How strong can the repulsion $V$ between neighbouring metal and ligand electrons become before a metal-ligand pair can hold two different charge distributions under the same applied shift? The threshold $V_c$ can be estimated from a few readings on the curves below. They come from a mean-field model with one orbital on each site and two electrons in the pair. The model parameters are chosen, not fitted to a compound.

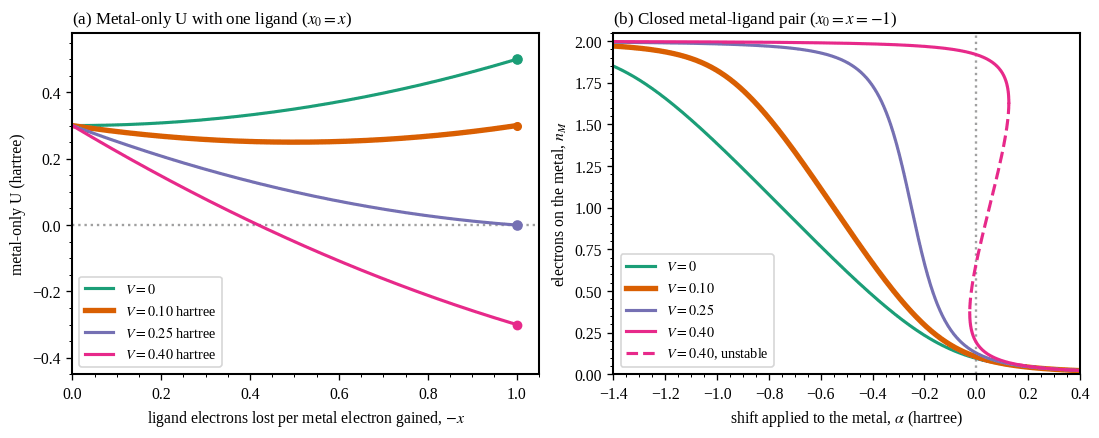

**The interaction left on the metal.** Start at the left edge of panel (a), where all the curves meet. Here the ligand does not respond to the metal, and the common height is the metal's own on-site interaction, $U_M$. Moving right, the ligand gives up more charge for each electron the metal gains. If we follow only the metal occupation, the ligand's response has to be absorbed into an effective interaction, the metal-only $U$:

$$\bar U = U_M - 2V(-x) + U_L(-x)^2 .$$

The green curve has no $V$, so its upward bend is the cost of changing the ligand charge against its own on-site interaction, $U_L$. The other curves add the linear term, which pulls $\bar U$ down.

**Closing the pair.** With no outside reservoir, every electron gained by the metal is lost by the ligand, so only the dots at $-x=1$ matter. From the green dot to the magenta one, $\bar U$ falls by 0.8 hartree while $V$ rises by 0.40 hartree. Thus $\bar U$ drops by two units for each unit of $V$.

One dot lies on the dotted zero line. Its colour picks out a special curve in panel (b): for that pair the interaction feedback cancels completely, and the metal responds to a shift as if the electrons did not interact. What remains is the resistance due to hopping between the two orbitals.

**Reading the hopping.** Let $d$ be the metal level minus the ligand level, and $t$ the size of the hopping. Two electrons in the lower orbital of the pair give

$$n_M = 1-\frac{d}{\sqrt{d^2+4t^2}} .$$

The occupations 1.5 and 0.5 are reached at $d=\mp 2t/\sqrt3$, a separation of $4t/\sqrt3$. On the blue curve, $d$ and the applied shift $\alpha$ differ only by a constant, so this separation can be read directly from the horizontal axis:

- at $n_M=1.5$, $\alpha\approx-0.33$ hartree;
- at $n_M=0.5$, $\alpha\approx-0.17$ hartree.

Each reading is good to about 0.01 hartree, so the width is $0.16\pm0.02$ hartree if both errors add. Therefore

$$t=\frac{\sqrt3}{4}(0.16\pm0.02)=0.069\pm0.009\ \text{hartree}.$$

**From hopping to threshold.** For the other curves, the metal level also moves by $\bar U n_M$ as the metal fills. At $n_M=1$, where hopping offers the least resistance to charge transfer, the slope obeys

$$\frac{d\alpha}{dn_M}=-(2t+\bar U).$$

A negative $\bar U$ is therefore not enough to make the pair unstable. Hopping can compensate for it until $\bar U=-2t$. At that point the curve in panel (b) becomes vertical, and any larger $V$ makes it fold.

Since $\bar U$ is zero at $V=0.25$ hartree and falls twice as fast as $V$ rises, the additional $V$ needed is just $t$:

$$V_c=0.25+0.069\approx0.32\ \text{hartree}.$$

The hopping contributes an uncertainty of 0.009 hartree. Allowing 0.01 hartree for the height of the blue dot adds 0.005, because $\bar U$ changes at twice the rate of $V$. The estimate is $V_c=0.32\pm0.01$ hartree. Between 0.25 hartree and this threshold lies a range in which the metal-only $U$ is negative but each shift still gives one occupation.

**Testing it on the fold.** The magenta curve was not used to find $t$, so it can check the result. Near $n_M=1$, its predicted slope is

$$\frac{d\alpha}{dn_M}=2(V-V_c)=2(0.40-0.32)=0.16\ \text{hartree per electron}.$$

Between $n_M=0.75$ and $1.25$, the dashed branch should therefore move sideways by about 0.08 hartree. Measure that run against the horizontal axis: its direction tests the sign of the total resistance, and its length tests the distance from the threshold.

The first vertical tangent does not appear at zero shift. At $n_M=1$, the blue curve lies at $\alpha\approx-0.25$ hartree. Lowering $\bar U$ from zero to $-2t$ moves this crossing right by about 0.14 hartree, so the fold is born near $\alpha=-0.11$ hartree. By $V=0.40$ hartree it has spread across the dotted line in panel (b). Count the solid magenta crossings there to find how many stable charge distributions the unshifted pair has.

This multiplicity belongs to the mean-field description. In an exact treatment of the same two-electron pair, with nonzero hopping, the ground-state occupation would change smoothly with the shift. $V_c$ marks where the approximation starts to replace that smooth transfer by a choice between two solutions.